\section*{Backward propagation of variance: base charge from collector and base currents}

\subsection*{The result}

Let outputs $e_i$ depend on independent process deviations $p_j$ with zero means and variances $x_j=\sigma_j^2>0$. We work to first order, $\delta e_i=\sum_j S_{ij}p_j$, with $S_{ij}=\partial e_i/\partial p_j$ at the nominal point, and treat variances as population values. Squaring and averaging removes the cross terms:
\begin{equation}
v_i=\mathrm{Var}(e_i)=\sum_j M_{ij}x_j,\qquad M_{ij}=S_{ij}^2 .
\label{eq:forward}
\end{equation}
Backward propagation solves this system for $x$, with one row for each output, bias and geometry. If $M$ has full column rank, $x=(M^TM)^{-1}M^Tv$. Otherwise some $z\neq0$ has $Mz=0$, and $x+tz$ is another positive solution for small $t$. The variances are therefore unique if and only if $M$ has full column rank.

\subsection*{The transistor model}

Take a forward-active npn transistor at low injection and fixed temperature, with a uniformly doped base of fixed thickness, diffusivity and lifetime, and a linear electron profile. The injected electron density is inversely proportional to the base doping charge per area $Q$, and so are the collector current and the base recombination current. Adding hole injection into the emitter gives
\begin{equation}
I_C=w\,e^{u}\,\frac{K}{Q},\qquad
I_B=w\,e^{u}\left(J+\frac{R}{Q}\right),\qquad u=\frac{qV_{BE}}{k_BT}.
\end{equation}
Here $w$ is the emitter width, $J$ the hole-injection coefficient, $K$ a constant, and $R$ is inversely proportional to the lifetime.

The deviations are $p_1=\ln(Q/Q_0)$, $p_2=\ln(J/J_0)$ and $p_3=\Delta w/w_0$, where $w_0$ is a reference width. The width error $\Delta w$ has the same distribution for every drawn width $w_d$. Define $g=w_0/w_d$ and the recombination share $r=R/(J_0Q_0+R)$, taken as known. For the outputs $\ln I_C$, $\ln I_B$ and $\ln\beta=\ln I_C-\ln I_B$, in this order,
\begin{equation}
S=\begin{pmatrix}-1&0&g\\-r&1-r&g\\-(1-r)&-(1-r)&0\end{pmatrix},\qquad
M=\begin{pmatrix}1&0&g^2\\r^2&(1-r)^2&g^2\\(1-r)^2&(1-r)^2&0\end{pmatrix}.
\end{equation}
The third row of $S$ is the difference of the first two, yet $\det M=-2g^2(1-r)^3$ is nonzero for $r<1$. Combining the rows of $M$ to cancel $x_2$ and $x_3$ gives the extracted base-charge variance
\begin{equation}
\hat x_1=\hat\sigma_1^2=\frac{v_C-v_B+v_\beta}{2(1-r)} .
\label{eq:extract}
\end{equation}

\subsection*{Question}

Assume a model baseline with $\sigma_1=4\,\%$, $\sigma_2=3\,\%$, $r=0.2$ and a width standard deviation of 10 nm at $w_d=w_0=500$ nm, so that $\sigma_3=2.0\,\%$. If one condition changes, in which direction and how far do the output spreads $\sigma_i=\sqrt{v_i}$ and the extracted spread $\hat\sigma_1$ move?

\paragraph{1. Double the base-charge spread.}
All three outputs depend on $Q$, so all widen. Since $x_1$ quadruples, $v_C$, $v_B$ and $v_\beta$ rise by $3x_1$ times $1$, $r^2$ and $(1-r)^2$. Equation~\eqref{eq:extract} then rises by $3x_1$, and $\hat\sigma_1$ doubles.

\paragraph{2. Halve the drawn width.}
The relative width error doubles, widening both currents, but it cancels in their ratio. With $g=2$, both $v_C$ and $v_B$ rise by $3x_3$, while $v_\beta$ and $\hat\sigma_1$ stay unchanged.

\paragraph{3. Shorten the lifetime.}
A larger share of $I_B$ becomes proportional to $I_C$, so the gain spread narrows while $v_C$ stays fixed. Dividing the lifetime by $m$ changes $r$ to $r'$, with
\begin{equation}
f=\frac{1-r'}{1-r}=\frac{1}{1+(m-1)r},\qquad
\Delta v_B=(r'-r)\left[(r+r')(x_1+x_2)-2x_2\right].
\end{equation}
For $m=6$, $r'=0.60$, $\Delta v_B$ is positive, and $\sigma_\beta$ is multiplied by $f=0.50$. Extraction with $r'$ recovers $x_1$. Keeping the old $r$ returns $fx_1$, which lowers $\hat\sigma_1$ to 2.83\,\%.

Extraction with $r'$ and with the old $r=0.2$ is compared in the plot, alongside the three output spreads, as the lifetime is divided by $m$ with $g=1$ and $\sigma_1$, $\sigma_2$, $\sigma_3$ at their baseline values. The first estimate stays at 4\,\%, whereas the second falls as $\sqrt{f}$ and $\sigma_\beta$ falls as $f$. While $\sigma_C$ is constant, $\sigma_B$ passes through a shallow minimum at $m=2.25$, where $r'=x_2/(x_1+x_2)$, before it rises above its baseline.

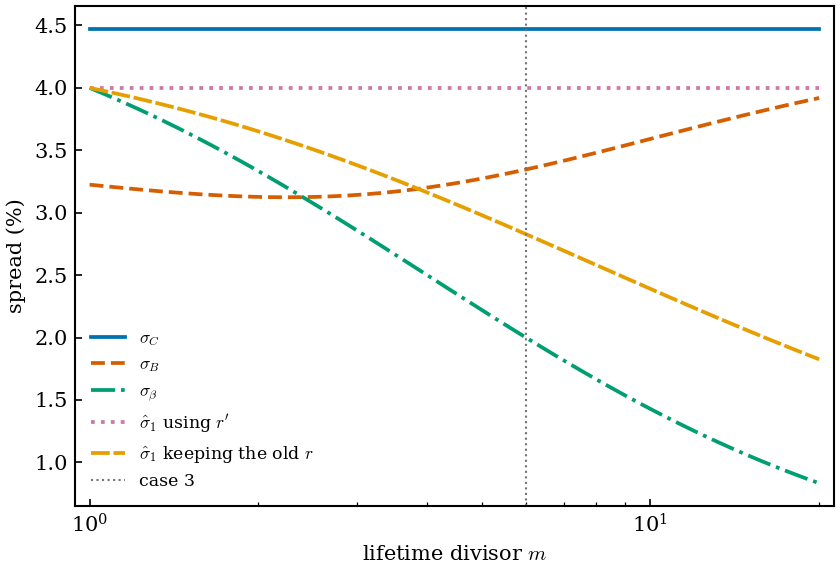

\paragraph{4. Add noise to the collector reading.}
Independent noise of variance $s^2$ in $\ln I_C$ widens the collector current and the gain formed from it, so it is read as extra base-charge variance. Both $v_C$ and $v_\beta$ rise by $s^2$, and $\hat x_1$ rises by $s^2/(1-r)$. We assume $s=1\,\%$.

\paragraph{5. Correlate base and emitter.}
Increases in $Q$ and $J$ both lower the gain but move $I_B$ oppositely, so positive correlation widens the gain spread and narrows that of $I_B$. A covariance $\kappa=\rho\sigma_1\sigma_2$ adds $2S_{i1}S_{i2}\kappa$ to Eq.~\eqref{eq:forward}:
\begin{equation}
\Delta v_C=0,\qquad \Delta v_B=-2r(1-r)\kappa,\qquad \Delta v_\beta=2(1-r)^2\kappa .
\end{equation}
Equation~\eqref{eq:extract} then returns $x_1+\kappa$, an overestimate for the assumed $\rho=0.5$.

The calculated spreads of the model, in per cent, are:

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\sigma_C$ & $\sigma_B$ & $\sigma_\beta$ & $\hat\sigma_1$\\
\hline
Baseline & 4.47 & 3.22 & 4.00 & 4.00\\
1. Doubled $\sigma_1$ & 8.25 & 3.51 & 6.84 & 8.00\\
2. Halved width & 5.66 & 4.73 & 4.00 & 4.00\\
3. Shorter lifetime, using $r'$ & 4.47 & 3.35 & 2.00 & 4.00\\
4. Collector noise & 4.58 & 3.22 & 4.12 & 4.15\\
5. Correlation & 4.47 & 2.91 & 4.87 & 4.69\\
\hline
\end{tabular}
\end{center}

\paragraph{6. Replace the gain variance by other measurements.}
Without $v_\beta$, two rows remain for three unknowns. A second bias repeats those rows, because $S$ does not contain $u$, so the rank stays 2. At $g=1$ the null vector is
\begin{equation}
z=\left(1,\ \frac{1+r}{1-r},\ -1\right)^T .
\end{equation}
Keeping $x+tz$ positive lets the baseline currents fit any $\sigma_1$ between 3.16\,\% and 4.47\,\%.

A second width changes the third column and so restores full rank: appending the collector row at $g\neq1$ gives the determinant $(1-r)^2(g^2-1)$. The two collector rows yield
\begin{equation}
\hat x_1=\frac{g^2v_C(1)-v_C(g)}{g^2-1}.
\end{equation}
With the baseline and case 2, this gives $\hat\sigma_1=4.00\,\%$, the assumed base-charge spread.